# Heat in a ring, error in a crystal

Warm one side of a closed metal ring and cool the other. The temperature wave that fits once around the ring is the last to fade, and in a ring four times as long it takes sixteen times as long to do so. A self-consistent electron calculation can behave in the same way. There, the thing that has to fade is the error in a guessed electron density, and the clock counts iterations.

The figure shows this for a model insulator, a periodic chain of cells 5 bohr long with round parameters that belong to no real material. At each step, the program compares the density it put in with the density that comes out, and adds a fraction $\alpha$ of the difference to the input. This is plain mixing. Kerker mixing first multiplies each wave in that difference by $q^2/(q^2+q_0^2)$, where $q$ is the wavenumber and $q_0 = 1$ bohr⁻¹. The step counts come from the computed linear response, so they describe small errors.

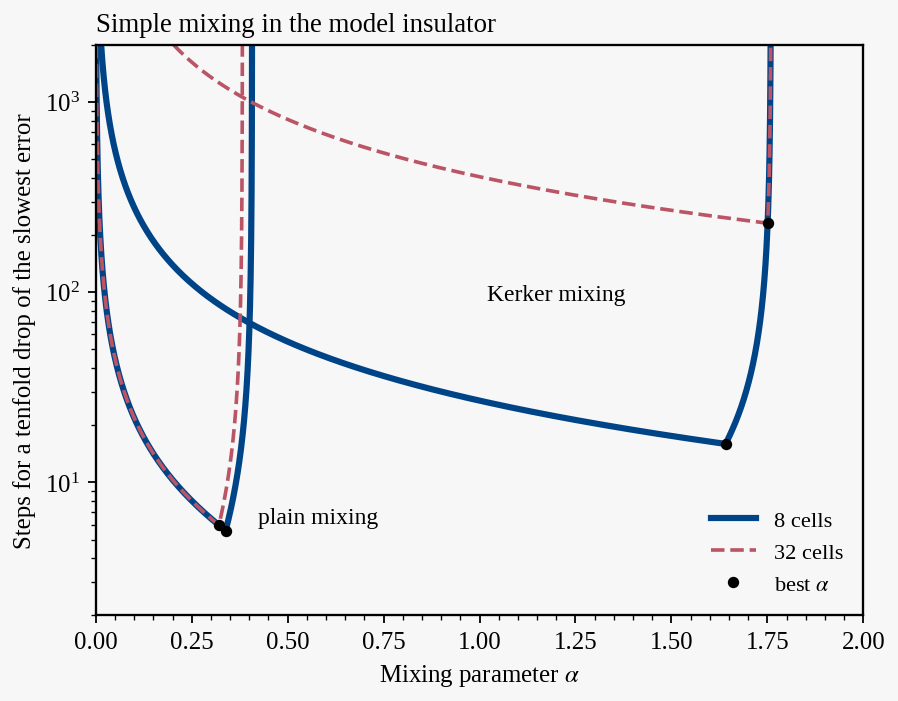

## What carries over

Follow the two long Kerker curves that descend gently to the right. The dashed one, for the chain four times as long, runs far above the solid one. The heat equation can predict how far.

In a ring with diffusivity $D$, a temperature wave fades at the rate $Dq^2$. In the insulator, a long wave of density error also stirs up ripples on the scale of the cells. Kerker mixing corrects these ripples much faster than the long wave, so they soon settle into a fixed pattern around it, and the difference between output and input is then almost purely a long wave. If the long wave in the error has amplitude $e$, the one in the difference has amplitude $-\varepsilon e$. Here $\varepsilon \approx 3.7$ is the crystal's dielectric constant, which likewise describes a long wave with its ripples settled. For long waves the Kerker factor is nearly $q^2/q_0^2$, so one step gives

$$e_\text{new} \approx \left(1-\alpha\,\frac{\varepsilon}{q_0^2}\,q^2\right)e .$$

This is one time step of the heat equation, with $\alpha\varepsilon/q_0^2$ in the place of diffusivity times time step. Kerker mixing makes long-wave error diffuse.

Now put in numbers for $\alpha = 1$. The 32-cell chain is 160 bohr long, so its longest wave has $q = 2\pi/160 = 0.0393$ bohr⁻¹. The error shrinks by a fraction $3.7 \times 0.0393^2 \approx 0.0057$ per step, and a tenfold drop needs about $2.30/0.0057 \approx 400$ steps. Check this against the dashed curve above $\alpha = 1$. For 8 cells the law of squares promises one sixteenth of that, 25 steps. The solid curve passes slightly higher, because a wave of only 40 bohr is not quite in the long-wave limit.

The steep walls on the right also have a thermal counterpart. Anyone who has stepped the heat equation forward on a grid knows that too large a time step makes the shortest ripples overshoot and grow. Here, too, the mode that responds most strongly sets the limit. If a step with $\alpha = 1$ removes $\lambda_\text{max}$ times that mode's error, the iteration is stable only for $\alpha < 2/\lambda_\text{max}$. The two Kerker walls merge near $\alpha = 1.76$, which gives $\lambda_\text{max} \approx 1.14$ for both chains. Lengthening the chain slows the slowest mode but leaves the speed limit where it was.

That is why the upper black dot sits almost against the wall. The slow wave would profit from a still larger $\alpha$, but the fast mode forbids it. Going from $\alpha = 1$ to the best value saves less than half the steps, far too little to make up for the longer chain.

## What changes

On a heat-equation grid, halving the spacing admits shorter ripples that fade four times as fast, so the permitted time step falls to a quarter. Kerker mixing escapes this. Its factor levels off at 1 for short waves, and the electrons hardly respond to them, so very short waves are corrected at a rate close to $\alpha$. Describing the density more finely does not keep pushing the wall to the left.

The larger change comes when the Kerker factor is removed. Look at the narrow pair of curves on the left: their descending flanks lie on top of each other, although one chain is four times as long. The diffusion is gone. The long wave is no longer held back while its ripples settle. Starting without ripples, the longest wave is corrected in one step by $4.4\alpha$ times its amplitude in the short chain and by $4.7\alpha$ times in the long one. The slowest errors are the very short waves, reduced by about $\alpha$, and both chains contain those.

So the two ends of the spectrum have traded places. With Kerker mixing the longest wave is the laggard; with plain mixing it is among the quickest to respond. The plain-mixing walls, near $\alpha = 0.41$ and $0.38$, put the strongest response of any mode at $2/\alpha \approx 4.9$ and $5.2$, only a little higher. The longer chain admits longer waves with a slightly stronger response, which fits the small leftward shift of its wall.

For the 32-cell chain, divide the height of the top dot by that of its partner at the lower left. Kerker mixing costs about forty times as many steps, provided that the starting error contains the long wave, as it can around a defect or in an applied field.

In a metal, the neighbour for which the Kerker factor is suited, the dielectric function itself grows as $1/q^2$ for long waves. The product with $q^2$ then stays finite, and the error no longer has to diffuse around the ring.